# Kasha point-dipole dimer: splitting, intensities and magic angle

Two identical molecules, each with one electronic transition of energy $E_0$ and transition dipole of length $\mu$, form a dimer with two excited states:

$$E_\pm=E_0+D\pm J,\qquad S_\pm=\mu^2(1\pm\cos\alpha),$$

$$J=\frac{\boldsymbol\mu_1\cdot\boldsymbol\mu_2-3(\boldsymbol\mu_1\cdot\mathbf n)(\boldsymbol\mu_2\cdot\mathbf n)}{4\pi\varepsilon_0\varepsilon_r R^3}.$$

Here $D$ is the common energy shift, $J$ the excitonic coupling, $S_\pm$ the dipole strengths and $\alpha$ the angle between the transition dipoles. The unit vector $\mathbf n$ points from molecule 1 to molecule 2, $R$ is their distance, and $\varepsilon_r$ is the relative permittivity of the medium at the transition frequency. In vacuum $\varepsilon_r=1$.

## Premises and conventions

1. The nuclei are fixed. Each molecule has two real, orthonormal electronic states $|g\rangle$ and $|e\rangle$. The electron clouds of the two molecules do not overlap, so product states are used without exchange of electrons between molecules.
2. The molecules interact by the instantaneous Coulomb interaction, screened by $\varepsilon_r$ in a homogeneous medium.
3. The two singly excited product states have equal diagonal energies. Matrix elements between states with different numbers of excitations are dropped.
4. The transition charge densities are small in extent compared with $R$. The leading nonvanishing order of the expansion in extent over distance is kept.
5. The dimer is small compared with the wavelength, so both molecules feel the same light field.

Product states are written with molecule 1 first: $|eg\rangle$ has molecule 1 excited. Energies are quoted as wavenumbers, $E/hc$. "Strength" means the squared transition dipole, without the factor of transition energy that enters an oscillator strength.

## Step 1: the two-state Hamiltonian

Let $\hat h_1$ and $\hat h_2$ be the Hamiltonians of the separate molecules in the medium, with eigenvalues $\epsilon_g$ and $\epsilon_e$, and let $\hat V$ be their interaction:

$$\hat H=\hat h_1+\hat h_2+\hat V,\qquad E_0=\epsilon_e-\epsilon_g.$$

Measure energies from the dimer ground state $|gg\rangle$, whose energy is $2\epsilon_g+\langle gg|\hat V|gg\rangle$. The diagonal element for $|eg\rangle$ is then

$$\langle eg|\hat H|eg\rangle-\langle gg|\hat H|gg\rangle=E_0+D,$$

$$D=\langle eg|\hat V|eg\rangle-\langle gg|\hat V|gg\rangle.$$

Thus $D$ is the change of the intermolecular interaction energy when one molecule is excited without transfer of the excitation. By premise 3, $|ge\rangle$ has the same diagonal element.

The one-molecule Hamiltonians do not connect $|eg\rangle$ with $|ge\rangle$, because $\langle e|g\rangle=0$ on the molecule they leave untouched. The off-diagonal element is therefore

$$J=\langle eg|\hat V|ge\rangle,$$

and in the basis $|eg\rangle,|ge\rangle$

$$H=\begin{pmatrix}E_0+D&J\\J&E_0+D\end{pmatrix}.$$

Acting with this matrix on $(1,\pm1)^T$ returns the same vector multiplied by $E_0+D\pm J$. The normalized eigenstates and their energies are

$$|\pm\rangle=\frac{|eg\rangle\pm|ge\rangle}{\sqrt2},\qquad E_\pm=E_0+D\pm J.$$

The separation of the two levels is $2|J|$. The labels $\pm$ name the phase of the combination, not the order in energy: $|+\rangle$ is the upper state if $J>0$ and the lower one if $J<0$.

## Step 2: from the Coulomb interaction to two dipoles

With charge-density operators $\hat\rho_a$ that include electrons and nuclei,

$$\hat V=\frac1{4\pi\varepsilon_0\varepsilon_r}\iint\frac{\hat\rho_1(\mathbf r)\,\hat\rho_2(\mathbf r')}{|\mathbf r'-\mathbf r|}\,d^3r\,d^3r'.$$

Its matrix element between $|eg\rangle$ and $|ge\rangle$ contains the transition densities $\rho_a(\mathbf r)=\langle e|\hat\rho_a(\mathbf r)|g\rangle$. The states are real, so exchanging $e$ and $g$ leaves $\rho_a$ unchanged.

The integral of $\hat\rho_a$ is the total charge of the molecule, a fixed number times the identity. Orthogonality of $|e\rangle$ and $|g\rangle$ gives

$$\int\rho_a\,d^3r=0.$$

This holds for a charged molecule as well as for a neutral one. The first moment is the transition dipole,

$$\boldsymbol\mu_a=\int\mathbf s_a\,\rho_a\,d^3s_a,$$

where $\mathbf s_a$ is measured from the centre of molecule $a$. Because the integral of $\rho_a$ vanishes, $\boldsymbol\mu_a$ does not depend on that choice of centre.

Put $\mathbf R=R\mathbf n$ and $\mathbf d=\mathbf s_2-\mathbf s_1$. The distance between two charge elements is $|\mathbf R+\mathbf d|$, and a Taylor expansion gives

$$\frac1{|\mathbf R+\mathbf d|}=\frac1R+\sum_i d_i\,\partial_i\frac1R+\frac12\sum_{ij}d_id_j\,\partial_i\partial_j\frac1R+\dots$$

Now integrate term by term with $\rho_1\rho_2$:

- The constant term vanishes, because each density integrates to zero.
- Each linear term contains $\mathbf s_1$ or $\mathbf s_2$ but not both. The integral over the other density is zero.
- In second order, the products $s_{1i}s_{1j}$ and $s_{2i}s_{2j}$ vanish for the same reason. The two mixed products are equal after summation, since $\partial_i\partial_j$ is symmetric, and together give $-s_{1i}s_{2j}\,\partial_i\partial_j(1/R)$.

The leading coupling is therefore

$$J=-\frac1{4\pi\varepsilon_0\varepsilon_r}\sum_{ij}\mu_{1i}\mu_{2j}\,\partial_i\partial_j\frac1R .$$

Differentiating $\partial_i(1/R)=-R_i/R^3$ once more yields

$$\partial_i\partial_j\frac1R=\frac{3n_in_j-\delta_{ij}}{R^3}.$$

Insertion gives the dipole formula for $J$ stated at the top.

## Step 3: the orientation factor and practical units

Let $\theta_1$ and $\theta_2$ be the angles of the dipoles to $\mathbf n$. Dividing the numerator of $J$ by $\mu^2$ defines

$$\kappa=\cos\alpha-3\cos\theta_1\cos\theta_2,\qquad J=\frac{\kappa\,\mu^2}{4\pi\varepsilon_0\varepsilon_rR^3}.$$

With $\mu$ in debye and $R$ in ångström,

$$\frac{J}{hc}=C\,\frac{\kappa}{\varepsilon_r}\,\frac{(\mu/\text{debye})^2}{(R/\text{Å})^3},\qquad C=\frac{(1\ \text{debye})^2}{4\pi\varepsilon_0\,(1\ \text{Å})^3\,hc}.$$

The constant is $C$ = 5034 cm⁻¹.

## Step 4: intensities

By premise 5 the light couples to $\hat{\boldsymbol\mu}=\hat{\boldsymbol\mu}_1+\hat{\boldsymbol\mu}_2$. From the ground state, $\hat{\boldsymbol\mu}_1$ reaches $|eg\rangle$ with amplitude $\boldsymbol\mu_1$, and $\hat{\boldsymbol\mu}_2$ reaches $|ge\rangle$ with amplitude $\boldsymbol\mu_2$. The cross elements vanish by orthogonality. Hence

$$\mathbf M_\pm=\langle gg|\hat{\boldsymbol\mu}|\pm\rangle=\frac{\boldsymbol\mu_1\pm\boldsymbol\mu_2}{\sqrt2},$$

$$S_\pm=|\mathbf M_\pm|^2=\frac{\mu^2+\mu^2\pm2\mu^2\cos\alpha}{2}=\mu^2(1\pm\cos\alpha).$$

For randomly oriented dimers, the mean square projection of $\mathbf M_\pm$ on the light polarization is $S_\pm/3$. The factor $1/3$ is common to both bands, so it cancels from their ratio.

Three consequences follow:

- **Sum rule.** $S_++S_-=2\mu^2$, the strength of two separate molecules. The coupling redistributes strength between the bands.
- **Polarization.** $\mathbf M_+\cdot\mathbf M_-=(\mu^2-\mu^2)/2=0$. When both bands have strength, their transition dipoles are perpendicular.
- **Centre of gravity.** The strength-weighted mean energy is

$$\bar E=\frac{E_+S_++E_-S_-}{S_++S_-}=E_0+D+J\cos\alpha.$$

## Step 5: H-type and J-type without sign ambiguity

The sign of a molecular wavefunction is free. Reversing the sign of $|e\rangle$ on molecule 2 reverses $\boldsymbol\mu_2$, so $J$ and $\cos\alpha$ both change sign and the labels $+$ and $-$ are exchanged. The energies with their strengths are unchanged, and so is the product $J\cos\alpha$.

This product classifies the dimer:

| Sign of $J\cos\alpha$ | Stronger band | Name |
|---|---|---|
| positive | upper | H-type |
| negative | lower | J-type |

If $\cos\alpha=0$, the two bands are equally strong and neither name applies. With the phase chosen so that $\cos\alpha>0$, the stronger state is $|+\rangle$ and the sign of $J$ alone decides.

## Step 6: parallel dipoles and the magic angle

For parallel dipoles $\alpha=0$ and $\theta_1=\theta_2=\theta$. Then $S_+=2\mu^2$ and $S_-=0$: one band carries the full strength, at $E_0+D+J$, with

$$J=J_0(1-3\cos^2\theta),\qquad J_0=\frac{\mu^2}{4\pi\varepsilon_0\varepsilon_rR^3}.$$

On $0\le\theta\le90^\circ$ the orientation factor runs from $-2$ (head to tail) to $1$ (side by side). Its derivative, $3\sin2\theta$, is positive between the end points, so $\kappa$ changes sign once, at

$$\cos^2\theta_m=\frac13,\qquad\theta_m=\arccos\frac1{\sqrt3}.$$

This magic angle is 54.74°. Below it the dimer is J-type, above it H-type. At $\theta_m$ the two levels coincide within the dipole order kept here.

**The reference energy matters.** The change of type is defined relative to $E_0+D$. Relative to the monomer band at $E_0$, the bright band is displaced by $D+J$. This displacement vanishes at

$$\cos^2\theta=\frac13\left(1+\frac D{J_0}\right),$$

provided that $-1\le D/J_0\le2$. The two conditions agree when $D=0$.

**A twist moves the angle.** Keep $\theta_1=\theta_2=\theta$, but rotate one dipole about $\mathbf n$ by an angle $\varphi$ with $\cos\varphi>0$. Resolving both dipoles along and perpendicular to $\mathbf n$ gives

$$\cos\alpha=\cos^2\theta+\sin^2\theta\cos\varphi,$$

$$\kappa=\sin^2\theta\cos\varphi-2\cos^2\theta.$$

The sign change now lies at $\tan^2\theta=2/\cos\varphi$. For $\varphi=0$ this reduces to $\tan^2\theta_m=2$, which is the magic angle again.

## Numerical illustration: a model for a rhodamine 6G dimer in water

The model represents the dimer by two identical dipoles in a homogeneous solvent. All its parameters are assumed, so the results belong to the model and are not measured properties of the dye.

| Assumed parameter | Value |
|---|---|
| Monomer transition, $E_0/hc$ | 19000 cm⁻¹ |
| Common shift, $D/hc$ | −200 cm⁻¹ |
| Transition dipole, $\mu$ | 10 debye |
| Distance, $R$ | 7 Å |
| Optical permittivity, $\varepsilon_r$ | 1.8 |
| Angle of each dipole to $\mathbf n$, $\theta$ | 70° |
| Twist, $\varphi$ | 40° |

**Geometry.** The twisted-dimer formulas give $\cos\alpha$ = 0.793, hence $\alpha$ = 37.5°, and $\kappa$ = 0.442.

**Coupling.** The practical-unit formula gives $J/hc$ = 361 cm⁻¹ and a splitting of 722 cm⁻¹.

**Bands.**

| State | Energy (cm⁻¹) | Strength (debye²) |
|---|---|---|
| $\lvert+\rangle$ | 19161 | 179 |
| $\lvert-\rangle$ | 18439 | 20.7 |

Both $J$ and $\cos\alpha$ are positive, so the model dimer is H-type. Its stronger band lies 161 cm⁻¹ above the monomer transition. The weaker band has 0.115 of the strength of the stronger one. At this twist the sign change would occur at $\theta$ = 58.2°, below the assumed angle.

At which angles does the stronger band lie above the weaker one, and at which above the monomer transition? The plot shows both band energies against $\theta$, with the twist held at $\varphi$ = 40°, the distance at $R$ = 7 Å and the other parameters at their assumed values. The stronger band crosses the weaker one at 58.2°, but rises above the monomer transition only at a larger angle, because the common shift $D$ is negative.

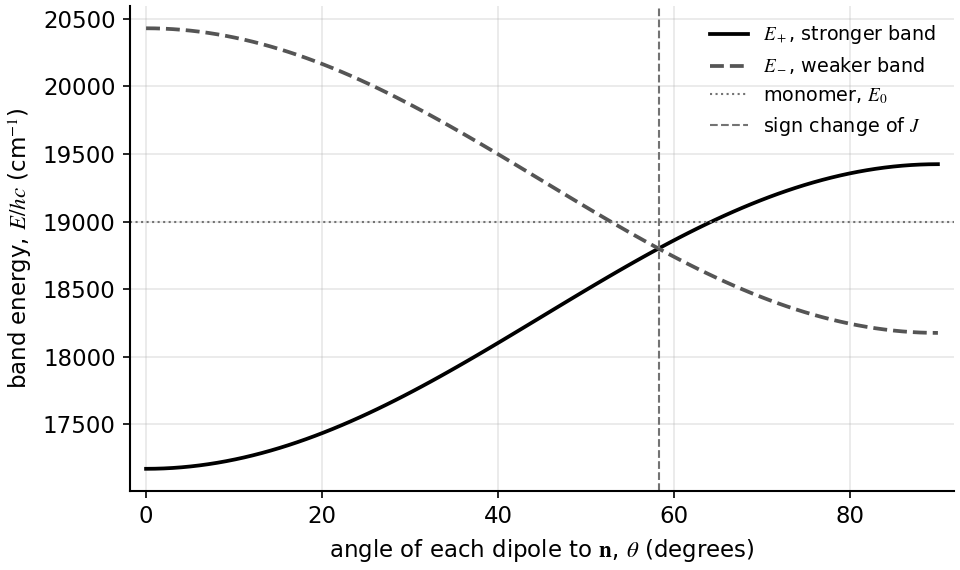

**Check of the point-dipole premise.** Replace each point dipole by charges $\pm\mu/l$ a distance $l$ apart, centred on the molecule and aligned with its dipole. Summing the four Coulomb terms for $\theta_1=\theta_2=\theta$ gives

$$J_l=\frac{\mu^2}{4\pi\varepsilon_0\varepsilon_rl^2}\left[\frac2{A}-\frac1{B_+}-\frac1{B_-}\right],$$

$$A^2=R^2+\tfrac12l^2(1-\cos\alpha),$$

$$B_\pm^2=R^2\pm2Rl\cos\theta+\tfrac12l^2(1+\cos\alpha).$$

As $l\to0$, $J_l$ tends to the point-dipole $J$. For an assumed length $l$ = 6 Å, $J_l/hc$ is 328 cm⁻¹, which is 0.908 times the point-dipole value. The splitting changes by the same factor, while the strengths stay the same because $\mu$ and $\alpha$ are unchanged.